# Shallow-deep instability as level rearrangement

## Result

Energies are hole energies measured from the band edge, so a bound level has $E<0$ and binding energy $E_b=-E$. A hole of isotropic mass $m$ moves in a medium of dielectric constant $\varepsilon$ and is attracted by a Coulomb potential outside a radius $r_0$ and by a short-range potential inside it. Define

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{me^2},\qquad \mathrm{Ry}^*=\frac{\hbar^2}{2ma^{*2}},\qquad E=-\frac{\mathrm{Ry}^*}{\nu^2},\qquad \nu=n-\delta .$$

The scattering length $a_s$ of the short-range part is defined by its zero-energy s-wave $u=r\psi\propto 1-r/a_s$ for $r\ge r_0$. For $r_0\ll a^*$ and $r_0\ll\nu a^*$, the s levels obey

$$\cot(\pi\delta)=-\frac{a^*}{2\pi a_s}+\frac{\Lambda}{\pi},\qquad \Lambda=\ln\frac{2r_0}{a^*}+2\gamma+\psi(\nu)-\ln\nu+\frac1{2\nu},$$

where $\gamma$ is Euler's constant and $\psi(\nu)$ the digamma function.

- Weak attraction has small negative $a_s$, and $\delta\approx-2a_s/a^*$: the levels are hydrogenic.
- As $a_s$ passes through divergence to small positive values, $ns$ with $n\ge2$ moves to the place of $(n-1)s$, while $1s$ drops to $E\approx-\hbar^2/(2ma_s^2)$ for $r_0\ll a_s\ll a^*$.
- For a square well, the relative strength window in which $\delta$ of an $ns$ level, $n\ge2$, goes from $1/4$ to $3/4$ is $32r_0/(\pi a^*)$, to first order in $r_0/a^*$ and with the change of $\Lambda$ dropped.
- A short-range potential that couples $N$ equivalent isotropic valleys with equal elements $-V_0$ acts with strength $NV_0$ on their symmetric combination.

For an assumed ratio $r_0/a^*=$ 0.005 the level condition gives:

| $a^*/(2a_s)$ | $\nu$ of $1s$ | $\nu$ of $2s$ |
|---|---|---|
| $-$12 | 0.887 | 1.89 |
| 0 | 0.185 | 1.23 |
| 12 | 0.0389 | 1.06 |

The window has relative width 0.0509.

## Proof

Outside $r_0$ the decaying solution is the Whittaker function $W_{\nu,1/2}(2r/\nu a^*)$. Its expansion at small $r$, to first order apart from the logarithm, is

$$u\propto1-\frac{2r}{a^*}\Big[B+\ln\frac r{r_0}-1\Big],\qquad B=\psi(1-\nu)+\ln\frac{2r_0}{\nu a^*}+2\gamma+\frac1{2\nu}.$$

Inside $r_0$ the binding energy is neglected, so the logarithmic derivative at $r_0$ is $-1/(a_s-r_0)$. Matching gives

$$\frac1{a_s-r_0}=\frac{2B/a^*}{1-(2r_0/a^*)(B-1)}\quad\Longrightarrow\quad B=\frac{a^*}{2a_s}\Big(1+\frac{2r_0}{a^*}\Big).$$

The last bracket tends to 1 for $r_0\ll a^*$. With $\psi(1-\nu)=\psi(\nu)+\pi\cot\pi\nu$ and $\cot\pi\nu=-\cot\pi\delta$, the stated formula follows.

As $\nu$ falls from $n$ to $n-1$ with $n\ge2$, $B$ runs continuously from $-\infty$ to $+\infty$, which gives the rearrangement. For $1s$, $B\to1/(2\nu)$ as $\nu\to0$, hence $\nu\approx a_s/a^*$.

The plot below shows $\nu$ of the three lowest s levels from the level condition against $a^*/(2a_s)$, with $r_0/a^*=$ 0.005 held fixed. From left to right, $3s$ and $2s$ each fall towards the place of the next lower level, while $1s$ falls towards $\nu=0$, where the binding energy grows without a hydrogenic level to stop at.

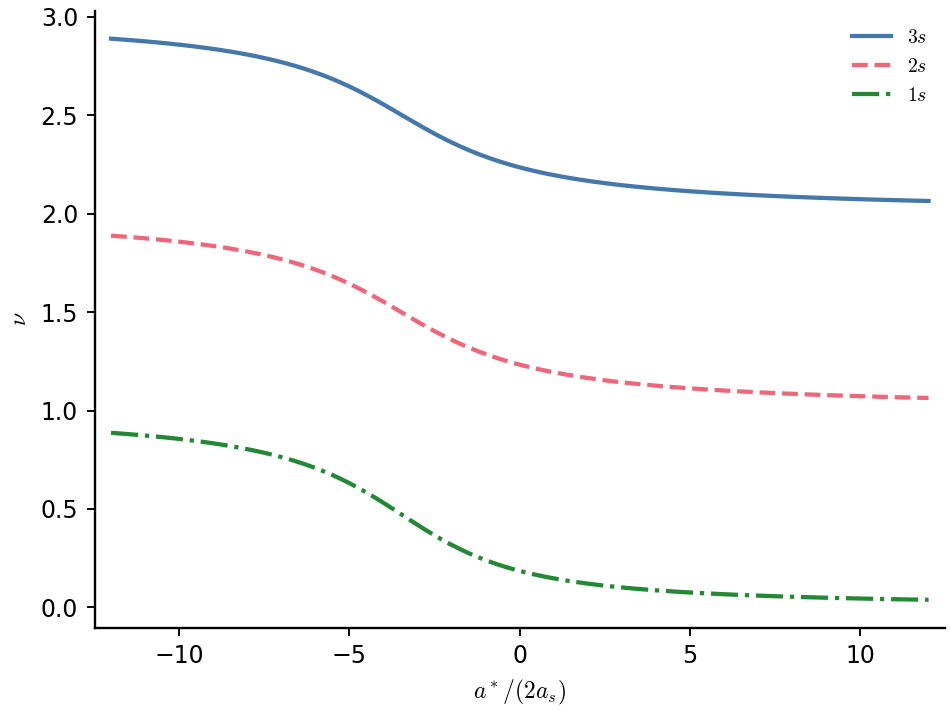

A square well of depth $NV_0$ has $a_s=r_0(1-\tan\beta/\beta)$ with $\beta^2=2mNV_0r_0^2/\hbar^2$. Near $\beta=\pi/2$, with $s=4\beta^2/\pi^2$, this gives $r_0/a_s\approx\pi^2(s-1)/8$. Taking $\cot\pi\delta$ from $1$ to $-1$ at fixed $\Lambda$ changes $1/a_s$ by $4\pi/a^*$, hence $s$ by $32r_0/(\pi a^*)$. The midpoint $\delta=1/2$ lies at $a^*/(2a_s)=\Lambda$, so the logarithm shifts the window by $16r_0\Lambda/(\pi^2a^*)$ in $s$.

The factor $N$ is the eigenvalue of the $N\times N$ matrix of ones for the vector with equal components.

## Wrong attempt: the collapsed level taken as a deep-level energy

**This attempt is wrong.** It treats a model acceptor whose host has one hole band with 6 equivalent maxima, an isotropic mass of 0.5 free-electron masses, a primitive-cell volume $\Omega=$ 0.04 nm³ and a one-cell attraction $U=$ 2 eV, all assumed. The Coulomb tail is omitted here and in the mended calculation.

Let $\mathbf k$ be measured from each maximum and let $\phi_i$ be the envelope of valley $i$. The coupled equations are

$$\Big(E_b+\frac{\hbar^2k^2}{2m}\Big)\phi_i(\mathbf k)=U\Omega\sum_{j=1}^N\int_{k'<K}\frac{d^3k'}{(2\pi)^3}\,\phi_j(\mathbf k').$$

For the symmetric state, with $W=\hbar^2K^2/2m$, $q=\sqrt{E_b/W}$ and $f=\Omega K^3/(6\pi^2)$, they give

$$1=\frac{3NfU}{W}\Big[1-q\arctan\frac1q\Big].$$

The attempt lets every envelope use a sphere with the volume of the whole Brillouin zone, $f=1$. Then $W=$ 9.90 eV, and the collapsed level is reported as a deep level with $E_b=$ 6.66 eV.

### Symptom

The reported binding exceeds $U$. A one-cell attraction is $-U|c\rangle\langle c|$ with a normalised cell orbital $|c\rangle$. Since the kinetic energy is non-negative, every normalised state has $\langle H\rangle\ge-U$, so $E_b\le U$.

### Faulty line

The faulty line is $f=1$ for each of $N$ valleys. It gives the cell orbital the squared norm $Nf=N$, because it counts the states of the zone $N$ times. The factor $N$ holds at a fixed envelope cutoff $K$; it does not permit $N$ envelopes that each fill the zone.

### Mended derivation

One band has one state per cell and spin, so $Nf=1$. In the model each valley receives a sphere holding $1/N$ of the zone. Its cutoff energy is $W_c=W_f/N^{2/3}$, where $W_f$ is the value of $W$ at $f=1$, and

$$1=\frac{3U}{W_c}\Big[1-q\arctan\frac1q\Big],\qquad E_b=q^2W_c .$$

This gives $W_c=$ 3.00 eV and $E_b=$ 0.553 eV. The binding threshold, found at $q=0$, is $U=W_c/3$; the wrong count puts it at $W_f/(3N)$, lower by the factor $N^{1/3}$.

For a general band, let $\rho(\epsilon)$ be its density of states per cell and spin, normalised to 1, with $\epsilon\ge0$ measured from the edge. If $|c\rangle$ has equal weight on all states of the band, a bound level satisfies

$$\frac1U=\int\frac{\rho(\epsilon)\,d\epsilon}{E_b+\epsilon},\qquad U-\langle\epsilon\rangle\le E_b\le U .$$

The lower bound is Jensen's inequality, and the upper one follows from $\epsilon\ge0$. The integral runs over the whole band, so the edge mass alone does not fix the deep energy. For the model, $\langle\epsilon\rangle=3W_c/5$ and the lower bound is 0.201 eV.

### Size of the error

The wrong binding energy is too large by 6.11 eV, a factor of 12.1. With the static dielectric constant 11.7 compiled for silicon (Ioffe Institute, 300 K), the model has $\mathrm{Ry}^*=$ 49.7 meV, and the mended binding energy is 11.1 times as large. These energies belong to the model acceptor.

For B, Al, Ga, In or Tl in silicon, a one-band model that expands the hole states about $\Gamma$ alone has $N=1$. Then $W_c=W_f$, and the error from valley overcounting is zero. The energy of a deep level in that model still depends on $\rho(\epsilon)$ over the whole band.